## How are the atomic and molecular pressure tensors related?

I am simulating orientationally disordered solid methane by classical molecular dynamics in a periodic cell. I can build the pressure tensor from the atoms, including the constraint forces that keep the molecules rigid, or from the molecular centres of mass, where no constraint forces appear. The second tensor is not even symmetric. How are the two related, do their time averages agree, and what does the antisymmetric part mean? I would like to see two independent derivations and what each one assumes.

## Answer

The two tensors differ by a total time derivative, and the antisymmetric part of the molecular one measures the total torque on the molecules.

### Definitions and result

A periodic cell of fixed shape and volume $V$ holds $N$ molecules, each kept whole across the boundaries. Atom $i$ of molecule $a$ has mass $m_i$ and position $\mathbf r_i=\mathbf R_a+\mathbf s_i$, where $\mathbf R_a$ is the centre of mass of the molecule, whose mass is $M_a$. Hence

$$\sum_{i\in a}m_i\mathbf s_i=0,\qquad \sum_{i\in a}m_i\dot{\mathbf s}_i=0. \tag{1}$$

Adjacent vectors form a dyad, $(\mathbf a\mathbf b)_{\mu\nu}=a_\mu b_\nu$, with position first and force second in every virial. Repeated Cartesian indices are summed, $\mathsf A:\mathsf B=A_{\mu\nu}B_{\mu\nu}$, and $\operatorname{sym}\mathsf A=(\mathsf A+\mathsf A^{T})/2$.

Let $\mathbf f_{ij}=-\mathbf f_{ji}$ be a central, finite-range force on atom $i$ from atom $j$ of another molecule or periodic image, and $\mathbf f_i$ the total intermolecular force on $i$. The vector from $j$ to $i$ is $\mathbf r_{ij}$, and $\mathbf R_{ij}$ joins the centres of the same two molecules. The intramolecular forces $\mathbf g_i$, constraint forces included, exert no net force or torque on their molecule. With each pair counted once,

$$V\mathsf P^{\rm at}=\sum_i m_i\dot{\mathbf r}_i\dot{\mathbf r}_i+\sum_{\rm pairs}\mathbf r_{ij}\mathbf f_{ij}+\sum_i\mathbf s_i\mathbf g_i, \tag{2}$$

$$V\mathsf P^{\rm mol}=\sum_a M_a\dot{\mathbf R}_a\dot{\mathbf R}_a+\sum_{\rm pairs}\mathbf R_{ij}\mathbf f_{ij}. \tag{3}$$

Define

$$\mathsf Q=\sum_i m_i\mathbf s_i\mathbf s_i,\qquad \mathsf D=\sum_i m_i\mathbf s_i\dot{\mathbf s}_i,\qquad \boldsymbol\tau=\sum_i\mathbf s_i\times\mathbf f_i .$$

Here $\boldsymbol\tau$ is the sum of the torques on the molecules, each about its own centre, and the product rule gives $\operatorname{sym}\mathsf D=\dot{\mathsf Q}/2$. The relations to be proved are

$$V(\mathsf P^{\rm at}-\mathsf P^{\rm mol})=\dot{\mathsf D}, \tag{4}$$

$$\boxed{V\mathsf P^{\rm at}=V\operatorname{sym}\mathsf P^{\rm mol}+\tfrac12\ddot{\mathsf Q}} \tag{5}$$

$$\boxed{V\left(P^{\rm mol}_{\mu\nu}-P^{\rm mol}_{\nu\mu}\right)=-\epsilon_{\mu\nu\lambda}\tau_\lambda} \tag{6}$$

where $\epsilon_{\mu\nu\lambda}$ is the Levi-Civita symbol.

### Route 1: pair forces and Newton's equations

**Kinetic terms.** Insert $\dot{\mathbf r}_i=\dot{\mathbf R}_a+\dot{\mathbf s}_i$. The cross terms vanish by (1), so

$$\sum_i m_i\dot{\mathbf r}_i\dot{\mathbf r}_i=\sum_a M_a\dot{\mathbf R}_a\dot{\mathbf R}_a+\sum_i m_i\dot{\mathbf s}_i\dot{\mathbf s}_i .$$

**Virial terms.** The vectors $\mathbf r_{ij}$ and $\mathbf R_{ij}$ contain the same lattice translation, so $\mathbf r_{ij}-\mathbf R_{ij}=\mathbf s_i-\mathbf s_j$. By action and reaction,

$$\sum_{\rm pairs}(\mathbf s_i-\mathbf s_j)\mathbf f_{ij}=\sum_{\rm pairs}(\mathbf s_i\mathbf f_{ij}+\mathbf s_j\mathbf f_{ji})=\sum_i\mathbf s_i\mathbf f_i .$$

Subtracting (3) from (2) therefore leaves

$$V(\mathsf P^{\rm at}-\mathsf P^{\rm mol})=\sum_i m_i\dot{\mathbf s}_i\dot{\mathbf s}_i+\sum_i\mathbf s_i(\mathbf f_i+\mathbf g_i). \tag{7}$$

**Dynamics.** Newton's second law reads $\mathbf f_i+\mathbf g_i=m_i(\ddot{\mathbf R}_a+\ddot{\mathbf s}_i)$. The term in $\ddot{\mathbf R}_a$ drops out of (7) by (1). What remains is $\sum_i m_i(\dot{\mathbf s}_i\dot{\mathbf s}_i+\mathbf s_i\ddot{\mathbf s}_i)=\dot{\mathsf D}$, which proves (4).

**Symmetry.** Any dyad obeys $a_\mu b_\nu-a_\nu b_\mu=\epsilon_{\mu\nu\lambda}(\mathbf a\times\mathbf b)_\lambda$. Central forces have $\mathbf r_{ij}\times\mathbf f_{ij}=0$, and the intramolecular forces have $\sum_i\mathbf s_i\times\mathbf g_i=0$, so $\mathsf P^{\rm at}$ is symmetric. The symmetric part of (4) is then (5). Now subtract from (7) its transpose. On the right, every sum cancels except that over $\mathbf s_i\mathbf f_i$, which gives $\epsilon_{\mu\nu\lambda}\tau_\lambda$. On the left stands $-V(P^{\rm mol}_{\mu\nu}-P^{\rm mol}_{\nu\mu})$. This proves (6).

### Route 2: virtual strain and Hamilton's principle

Start instead from the Lagrangian

$$\mathcal L=\tfrac12\sum_i m_i|\dot{\mathbf r}_i|^2-U-\sum_c\Lambda_c\sigma_c .$$

The potential $U$ depends on the atomic positions and the cell vectors and may contain many-body terms. It is unchanged by a translation of all atoms and by a joint rotation of atoms and cell. The constraints $\sigma_c=0$ fix intramolecular distances, and the $\Lambda_c$ are their multipliers.

**Pressure as a response.** Let an infinitesimal matrix $\eta$, not necessarily symmetric, deform a vector by $\delta a_\nu=a_\mu\eta_{\mu\nu}$, written $\delta\mathbf a=\mathbf a\cdot\eta$. Define a pressure tensor by

$$\delta\mathcal L=V\,\mathsf P:\eta$$

for constant $\eta$ and fixed multipliers. There are two ways to apply the deformation:

- The *atomic* strain acts on the cell vectors and on every $\mathbf r_i$ and $\dot{\mathbf r}_i$. It defines $\mathsf P^{\rm at}$.
- The *molecular* strain acts on the cell vectors and on every $\mathbf R_a$ and $\dot{\mathbf R}_a$, leaving $\mathbf s_i$ and $\dot{\mathbf s}_i$ unchanged. It defines $\mathsf P^{\rm mol}$.

For pair potentials these definitions reproduce (2) and (3). The kinetic energy yields the velocity dyads. Each pair contributes $\mathbf f_{ij}\cdot\delta\mathbf r_{ij}$, with $\delta\mathbf r_{ij}=\mathbf r_{ij}\cdot\eta$ in the first case and $\mathbf R_{ij}\cdot\eta$ in the second. The intramolecular potential and the constraints contribute $\sum_i\mathbf s_i\mathbf g_i:\eta$ in the first case and nothing in the second.

**The difference of the strains.** To first order, the atomic strain minus the molecular strain is

$$\delta\mathbf s_i=\mathbf s_i\cdot\eta,\qquad \delta\mathbf R_a=0,$$

with the cell unchanged. It preserves (1), and the multipliers allow the positions to be varied off the constraint surface. It is thus an admissible variation of the path in the fixed cell.

Let $\eta$ now depend on time and vanish at $t_1$ and $t_2$. The velocities change by $\dot{\mathbf s}_i\cdot\eta+\mathbf s_i\cdot\dot\eta$. The terms in $\eta$ are those of a constant strain. The terms in $\dot\eta$ add $\sum_i m_i\dot{\mathbf r}_i\cdot(\mathbf s_i\cdot\dot\eta)=\mathsf D:\dot\eta$, by (1). Hamilton's principle then gives

$$0=\int_{t_1}^{t_2}\left[V(\mathsf P^{\rm at}-\mathsf P^{\rm mol}):\eta+\mathsf D:\dot\eta\right]dt=\int_{t_1}^{t_2}\left[V(\mathsf P^{\rm at}-\mathsf P^{\rm mol})-\dot{\mathsf D}\right]:\eta\,dt .$$

Since $\eta(t)$ is arbitrary between the end points, (4) follows.

**Rotations.** Choose the constant matrix $\eta_{\mu\nu}=\epsilon_{\mu\nu\lambda}\theta_\lambda$, for which $\delta\mathbf a=\boldsymbol\theta\times\mathbf a$. The atomic strain now rotates the whole system with its cell, so $\delta\mathcal L=0$. Hence $\mathsf P^{\rm at}$ is symmetric, and the symmetric part of (4) is (5).

The difference of the strains turns each molecule about its own centre. This preserves the kinetic energy and the constraints, so $\delta\mathcal L=-\delta U=\boldsymbol\theta\cdot\boldsymbol\tau$, with $\boldsymbol\tau=-\sum_i\mathbf s_i\times\partial U/\partial\mathbf r_i$. Equating this to $V(\mathsf P^{\rm at}-\mathsf P^{\rm mol}):\eta$ gives $V\epsilon_{\mu\nu\lambda}P^{\rm mol}_{\mu\nu}=-\tau_\lambda$, which is (6).

### Time averages

Averaging (4) over a run of length $t_r$ gives

$$V\left(\overline{\mathsf P^{\rm at}}-\overline{\mathsf P^{\rm mol}}\right)=\frac{\mathsf D(t_r)-\mathsf D(0)}{t_r}. \tag{8}$$

With $K=\frac12\sum_i m_i|\dot{\mathbf s}_i|^2$, the Cauchy–Schwarz inequality gives $|D_{\mu\nu}|\le\sqrt{2KQ_{\mu\mu}}$, with no sum over $\mu$. If the molecular sizes and $K$ stay bounded, the difference (8) falls at least as fast as $1/t_r$. The long-time averages therefore agree. Because $\mathsf P^{\rm at}$ is symmetric, the mean antisymmetric part of $\mathsf P^{\rm mol}$ and the mean total torque both vanish.

### Application to methane

Model each molecule as a central carbon with four hydrogens of mass $m$ at distance $d$, along the tetrahedral directions $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The corresponding unit vectors satisfy $\sum_k\mathbf n_k\mathbf n_k=\frac43\mathsf 1$, and rotation leaves the unit tensor unchanged. For rigid molecules in any orientations,

$$\mathsf Q=\tfrac43Nmd^2\,\mathsf 1=\tfrac12NI\,\mathsf 1,$$

where $I=\frac83md^2$ is the moment of inertia. Thus $\ddot{\mathsf Q}=0$, and **for rigid tetrahedra $\mathsf P^{\rm at}=\operatorname{sym}\mathsf P^{\rm mol}$ at every instant**, however disordered the crystal. The symmetric part of (7) then fixes the constraint virial:

$$\sum_i\mathbf s_i\mathbf g_i=-\sum_i m_i\dot{\mathbf s}_i\dot{\mathbf s}_i-\operatorname{sym}\sum_i\mathbf s_i\mathbf f_i .$$

The remaining difference between the tensors is the torque term (6). By (8), each component of its average is at most $2\sqrt{NIK_{\max}}/(Vt_r)$ in magnitude, where $K_{\max}$ bounds $K$.

Take 256 molecules at $T$ = 40 K with $m$ = 1.008 amu. Assume $d$ = 0.11 nm, a volume of 0.05 nm³ per molecule and $K_{\max}=3Nk_BT$. After 1 ns the bound for this model is 12 kPa.

If the molecules can deform, $\ddot{\mathsf Q}$ need not vanish. Let all four bonds of a molecule have length $d+x$, with $x$ an independent classical harmonic oscillator of energy $2m(\dot x^2+\omega^2x^2)$. That molecule contributes $b\,\mathsf 1$ to $\ddot{\mathsf Q}/2$, where

$$b=\tfrac43m\left[\dot x^2-\omega^2x(d+x)\right].$$

In the canonical ensemble $x$ and $\dot x$ are independent Gaussians with $\langle\dot x^2\rangle=\omega^2\langle x^2\rangle=k_BT/4m$. Hence $\langle b\rangle=0$ and $\langle b^2\rangle=\frac49k_BT(k_BT+m\omega^2d^2)$. Adding the $N$ variances gives the root-mean-square difference of the two scalar pressures $\operatorname{tr}\mathsf P/3$:

$$\Delta p_{\rm rms}=\frac{2\sqrt N}{3V}\sqrt{k_BT\,(k_BT+m\omega^2d^2)} .$$

With an assumed $\omega$ = 5 × 10¹⁴ s⁻¹, the model gives 44 MPa, although the mean difference is zero.

The plot below shows $\Delta p_{\rm rms}$ against $\omega$ at 20, 40 and 80 K, for the same 256 molecules with $m$, $d$ and $V$ unchanged. Once $m\omega^2d^2\gg k_BT$, the difference grows as $\omega\sqrt T$. Stiffening the classical bonds therefore drives the two instantaneous pressures further apart, whereas for rigid tetrahedra they are equal.

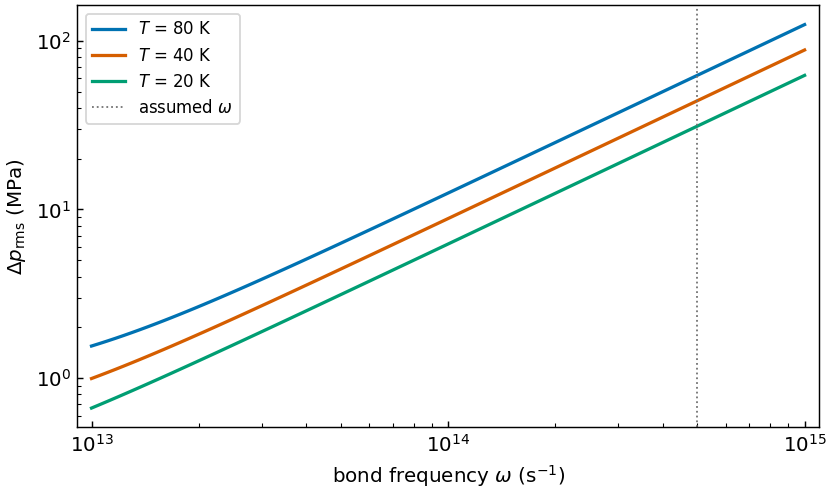

### What each route assumes

**Both routes** use classical point masses moving in continuous time, a fixed cell, and a fixed assignment of atoms to whole molecules. The equality of the averages adds bounded molecular size and bounded $K$. Neither ergodicity nor a particular distribution of orientations enters.

**Route 1** needs intermolecular forces that split into equal and opposite pairs, and intramolecular forces without net force or torque. It uses the central character of the pair forces for (5) and (6), but not for (4). It needs no potential, so it can carry an extra force $\mathbf e_i$ that is counted in neither tensor: Newton's law then adds $-\sum_i\mathbf s_i\mathbf e_i$ to the right side of (4). For a thermostat friction $\mathbf e_i=-\gamma m_i\dot{\mathbf r}_i$, that side becomes $\dot{\mathsf D}+\gamma\mathsf D$.

**Route 2** needs motion that obeys Hamilton's principle, holonomic constraints, and a potential that is differentiable in the positions and cell vectors and invariant under translation and joint rotation. Rotational invariance takes the place of central forces. No pair decomposition is required, so (4), (5) and (6) also hold for many-body potentials when the two tensors are defined by their strain responses.